**Γ-valley moiré coupling: hopping parameters from a map of the layer splitting**

**Model and conventions**

Two identical triangular layers have lattice constant a, cell area A = √3a²/2 and shortest reciprocal vectors of length G = 4π/(√3a). Layer 2 is turned by a small angle θ about an axis through one orbital of each layer. Each cell carries one effective orbital for the Γ valley. Orbitals of different layers at in-plane separation r are coupled by the two-centre function

t(r) = t₀ exp(−r²/(2b²)), with t₀ > 0.

The Fourier convention is t̃(q) = ∫ t(r) exp(−iq·r) d²r. Three premises are used:

- Near Γ, t̃(k′ + G′) is replaced by t̃(G′), and only G′ = 0 and the six shortest G′ are kept.
- Both layers have the same Γ energy E.
- The local splitting Δ(r) is that of the two-layer matrix at fixed r, without kinetic energy.

**Result**

The interlayer coupling is

T(r) = w₀ + w₁ Σ exp(ig·r), w₀ = t̃(0)/A, w₁ = t̃(G)/A,

where the sum runs over six moiré vectors g of length 2G sin(θ/2). Let L be the moiré period, Δ_A the splitting at r = 0, and Δ_B < Δ_A the splitting at distance L/√3 from it along one g. With

S = Δ_A + 2Δ_B, D = Δ_A − Δ_B, Λ = ln(3S/D),

the parameters are

- θ = 2 arcsin(a/(2L))
- b = √(2Λ)/G
- t₀ = πS/(3√3 Λ)

For independent standard uncertainties u of each splitting and u_L of the period, with a held fixed, first-order propagation gives

- u(θ) = 2 tan(θ/2) u_L/L
- u(b)/b = 3u √(Δ_A² + Δ_B²)/(2ΛSD)
- u(t₀)/t₀ = u √(c_A² + c_B²), where c_A = 1/S + 3Δ_B/(ΛSD) and c_B = 2/S − 3Δ_A/(ΛSD)

**Proof of the coupling**

Let a wave exp(ik′·R′) occupy the sites R′ of layer 2. Its hopping amplitude at a site R of layer 1 follows from Poisson summation:

Σ_R′ t(R − R′) exp(ik′·R′) = (1/A) Σ_G′ t̃(k′ + G′) exp[i(k′ + G′)·R].

Since exp(−iG·R) = 1 for each reciprocal vector G of layer 1, the term G′ feeds the Bloch wave k with k + G = k′ + G′. Choose G as the vector that the twist turns into G′. Then k = k′ + g with g = G′ − G, and |g| = 2G sin(θ/2). Under the first premise these terms form T(r).

The moiré period is L = 4π/(√3|g|) = a/(2 sin(θ/2)), which gives θ.

**Proof of the inversion**

At r = 0 the six exponentials add to 6. At the second point the phases are ±4π/3 and ±2π/3, the latter twice each. Each cosine is −1/2, so the sum is −3.

The matrix with diagonal E, E and off-diagonal T has eigenvalues E ± T. The full sum of positive hoppings is positive, so the positive branch of T is taken:

Δ_A = 2(w₀ + 6w₁), Δ_B = 2(w₀ − 3w₁).

Hence w₀ = S/6 and w₁ = D/18. The Gaussian integral gives t̃(q) = 2πb²t₀ exp(−q²b²/2), so w₀/w₁ = exp(G²b²/2) = 3S/D. This fixes b. Finally t₀ = w₀A/(2πb²), and AG² = 8π²/√3 turns this into the stated form, from which a has dropped out.

**Proof of the error formulas**

Differentiating Λ = ln(3S/D) gives

dΛ = 3(Δ_A dΔ_B − Δ_B dΔ_A)/(SD).

From b = √(2Λ)/G follows db/b = dΛ/(2Λ). From t₀ ∝ S/Λ follows

dt₀/t₀ = dS/S − dΛ/Λ = c_A dΔ_A + c_B dΔ_B.

Differentiating sin(θ/2) = a/(2L) gives dθ = −2 tan(θ/2) dL/L. Adding independent contributions in quadrature yields the three uncertainties. A common scale error of both splittings leaves Λ and b unchanged and rescales t₀ by the same factor.

**Problem**

A map of the Γ-valley splitting in twisted bilayer MoS₂ yields these data, made for the exercise and rounded:

| Quantity | Value | Standard uncertainty |
|---|---|---|
| L | 6.0 nm | 0.1 nm |
| Δ_A | 782 meV | 4 meV |
| Δ_B | 508 meV | 4 meV |

The lattice constant is a = 3.16 Å (compiled value, arXiv:1605.07067). Find θ, b and t₀.

**Solution**

The data give w₀ = 299.7 meV, w₁ = 15.2 meV and Λ = 2.980. Therefore

- θ = (3.02 ± 0.05)°
- b = (1.063 ± 0.004) Å
- t₀ = (364.8 ± 2.4) meV

The values of b and t₀ belong to the Gaussian model.

The splitting falls from Δ_A at r = 0 to two equal minima at Δ_B, separated by a low hump, and then rises to the next maximum. The curve is Δ = 2T along one g over the repeat distance √3L, with L = 6.0 nm and the inferred w₀ and w₁ held fixed.

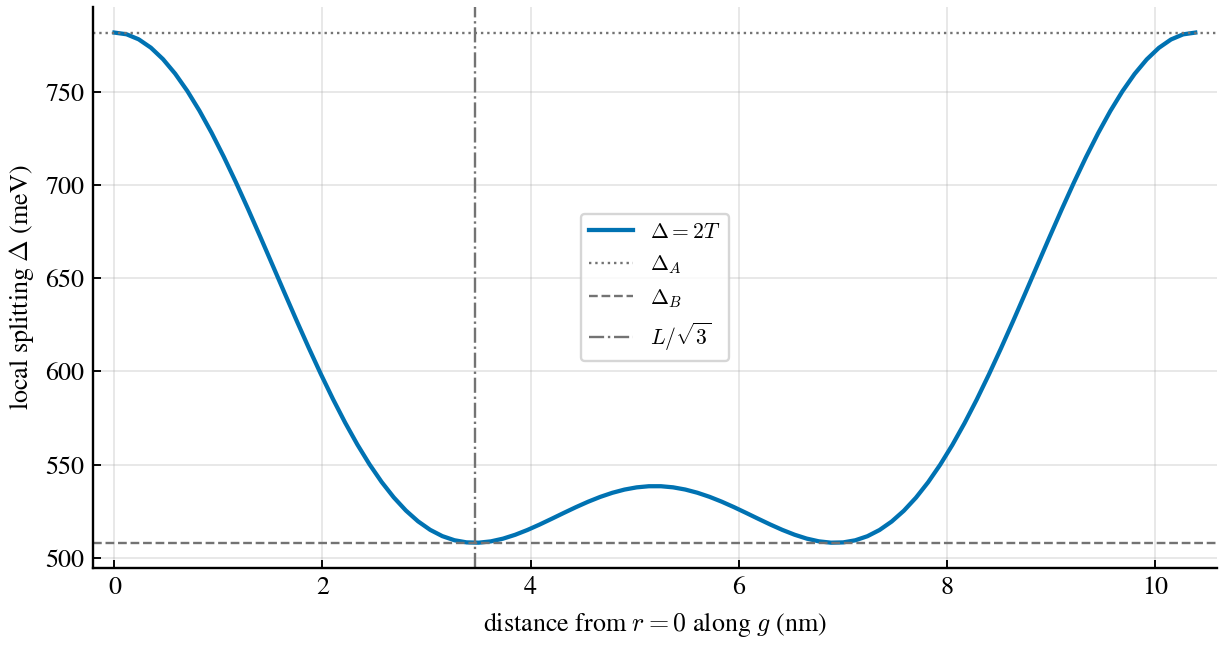

To test the truncation, the inferred hoppings are summed directly over lattice sites at the two registries. Twice these sums are 782.5 meV and 508.5 meV. Each differs from its datum by less than u.